# Creep of an ageing epoxy on its own clock

Dear colleague,

Your laminate epoxy will have aged for one week when the warpage test begins, and it will go on ageing under load. One spring and one ageing dashpot suffice to show how the creep curve must then be read. I solve that model in closed form, put numbers in, and compare it with the general rule.

## Premises and conventions

Age $A$ is counted from the quench to the test temperature, which then stays constant. The load is applied at age $t_e$, and $t$ is the time since loading, so $A=t_e+t$. The specimen is stress-free before loading. The stress $\sigma$ is then constant, the response is linear, and the stress does not alter the ageing.

The strain is the sum of an instantaneous part $J_0\sigma$ and one retarded part $\varepsilon_1$. The retarded part belongs to a spring of compliance $J_1$ in parallel with a dashpot of viscosity $\eta(A)$. Ageing changes the viscosity and leaves $J_0$ and $J_1$ fixed. With $\tau=J_1\eta$, the sum of the spring and dashpot stresses gives

$$\tau(A)\,\frac{d\varepsilon_1}{dt}+\varepsilon_1=J_1\sigma,\qquad \varepsilon_1(0)=0,$$

$$\tau(A)=\tau_e\left(\frac{A}{t_e}\right)^{\mu},\qquad \mu\ge 0.$$

Here $\tau_e$ is the retardation time at the moment of loading.

## Solution

Define an effective time $\lambda$ that advances by $d\lambda=(\tau_e/\tau)\,dt$ and starts at zero with the load. Then

$$\lambda(t)=\int_0^t\left(1+\frac{s}{t_e}\right)^{-\mu}ds
=\frac{t_e}{1-\mu}\left[\left(1+\frac{t}{t_e}\right)^{1-\mu}-1\right],\qquad \mu\ne1.$$

For $\mu=1$ the integral is $\lambda=t_e\ln(1+t/t_e)$, which is also the limit of the bracketed form as $\mu\to1$.

In this variable the equation has a constant coefficient:

$$\tau_e\frac{d\varepsilon_1}{d\lambda}+\varepsilon_1=J_1\sigma .$$

Its solution gives the creep compliance, total strain divided by stress:

$$J(t;t_e)=J_0+J_1\left[1-e^{-\lambda(t)/\tau_e}\right].$$

## The general statement

Let the short-time master curve $J_m(s)$ be the creep compliance that the glass would show after a loading time $s$ if its age were frozen at $t_e$. In the one-mode model the frozen equation gives

$$J_m(s)=J_0+J_1\left(1-e^{-s/\tau_e}\right).$$

Comparison with the solution above yields

$$\boxed{J(t;t_e)=J_m\big(\lambda(t)\big)}$$

at every $t\ge0$.

Now take any number of retarded modes, with compliances $J_k$ and times $\tau_k$ at age $t_e$. Let ageing multiply all the times by the same factor $(A/t_e)^\mu$ and leave all the compliances fixed. Each mode then obeys $\tau_k\,d\varepsilon_k/d\lambda+\varepsilon_k=J_k\sigma$ with the same $\lambda$. Summing the modes gives the boxed relation again, now with

$$J_m(s)=J_0+\sum_kJ_k\left(1-e^{-s/\tau_k}\right).$$

The single mode is therefore the one-term case of the general statement, and the shared ageing factor is what allows one clock to serve all modes.

## Numbers for one week of ageing

Take $t_e=$ 7 days. The model parameters are assumed: $\mu=$ 0.8, $\tau_e=$ 10 days, $J_0=$ 0.4 GPa⁻¹ and $J_1=$ 0.2 GPa⁻¹. The results below belong to this model, not to your particular resin.

To compare the two sides without using $\lambda$ on both, I also solve the original equation in laboratory time with an integrating factor:

$$\frac{\varepsilon_1(t)}{J_1\sigma}=\int_0^t\frac{ds}{\tau(t_e+s)}\exp\left[-\int_s^t\frac{du}{\tau(t_e+u)}\right].$$

Both integrals are evaluated numerically for the "direct" column. Compliances are in GPa⁻¹.

| $t$ (days) | $\lambda$ (days) | $J$, direct | $J_m(\lambda)$ | $J_m(t)$, ageing ignored |
|---|---|---|---|---|
| 1 | 0.947 | 0.4181 | 0.4181 | 0.4190 |
| 7 | 5.20 | 0.4811 | 0.4811 | 0.5007 |
| 28 | 13.3 | 0.5471 | 0.5471 | 0.5878 |

The direct solution and the master curve at $\lambda$ agree. The last column is higher because $\lambda<t$ for every $t>0$ when $\mu>0$: the laboratory clock credits the epoxy with more relaxation than it has undergone.

The time needed to reach half of the retarded strain shows the same delay. Setting $\lambda=\tau_e\ln2$ and inverting the clock gives

$$t_{1/2}=t_e\left\{\left[1+(1-\mu)\frac{\tau_e\ln2}{t_e}\right]^{1/(1-\mu)}-1\right\}.$$

This is 10.3 days, against 6.93 days with the age frozen.

The creep curve of the ageing epoxy runs below the frozen-age curve and crosses the half-way line later. Both compliances are plotted against the time since loading on a logarithmic axis, for $t_e=$ 7 days, $\tau_e=$ 10 days, $J_0=$ 0.4 GPa⁻¹ and $J_1=$ 0.2 GPa⁻¹, with $\mu=$ 0.8 for the ageing epoxy. The horizontal line marks $J_0+J_1/2$.

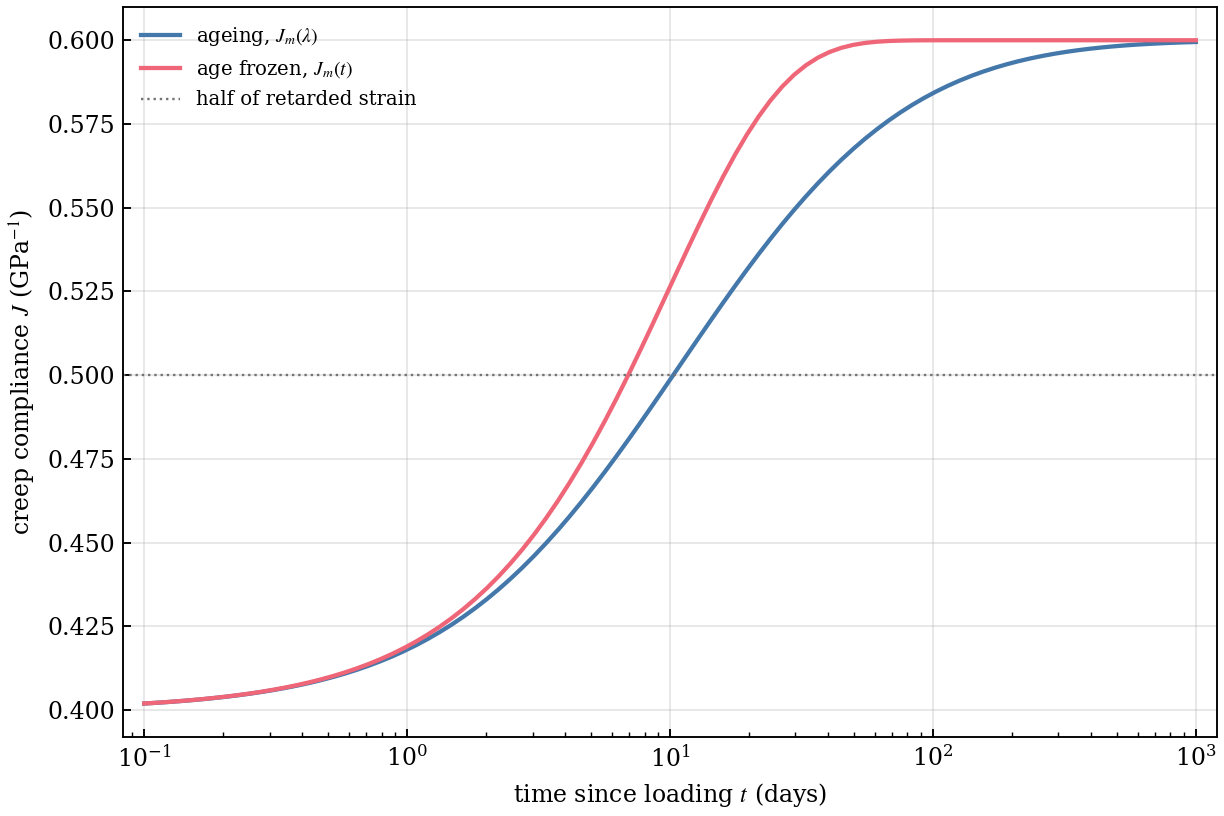

## What it means for the warpage test

Consider a slender, homogeneous strip of the epoxy, bent by a constant moment $M$, with plane sections remaining plane. Let $I$ be the second moment of area and $y$ the distance from the neutral axis. The stress $My/I$ is constant in time and satisfies equilibrium. The strain is $J(t;t_e)My/I$, so the curvature is

$$\kappa(t)=\frac{M}{I}\,J(t;t_e).$$

After 28 days the model curvature is 1.37 times its value just after loading. With ageing ignored, the predicted factor would be 1.47.

If $J_m$ is read from a short test with $t$ in place of $\lambda$, the clock error can be bounded. The function $(1+x)^{-\mu}$ is convex for $x\ge0$ and lies on or above its tangent $1-\mu x$ at $x=0$. Integration gives

$$t\left(1-\frac{\mu t}{2t_e}\right)\le\lambda(t)\le t .$$

For a test of 1 day, the effective time therefore falls short of the laboratory time by at most 5.71 percent in this model.

The age at loading must be recorded too, because it sets both $\lambda$ and $\tau_e$. The retarded fraction depends on

$$\frac{\lambda(t)}{\tau_e}=\int_{t_e}^{t_e+t}\frac{dA}{\tau(A)} .$$

For $\mu>0$ the integrand falls with age, so a younger strip creeps further in the same loading time. Loaded at an age of 1 day, the model epoxy completes 70.6 percent of its retarded strain in 7 days. Loaded after one week, it completes 40.6 percent.

## How the exponent shapes the end of creep

The part of the retarded strain still to come is the fraction $f=e^{-\lambda/\tau_e}$. Three cases follow from the clock:

- **$0\le\mu<1$:** $\lambda$ grows without bound, and the retarded strain eventually completes.
- **$\mu=1$:** $f=(1+t/t_e)^{-t_e/\tau_e}$. The exponential of the frozen glass has become a power law, and the strain still completes.
- **$\mu>1$:** $\lambda$ tends to $t_e/(\mu-1)$. A fraction $f_\infty=\exp\{-t_e/[(\mu-1)\tau_e]\}$ of the retarded strain is never reached while the load and the ageing law persist.

For your data, then, plot the compliance against $\lambda$ rather than $t$. Under the premises above, the long test must fall on the master curve for age $t_e$, and the boxed relation turns that curve into a curvature prediction for the strip under constant moment, at any time $t$ for which $\lambda(t)$ lies within the range the curve covers.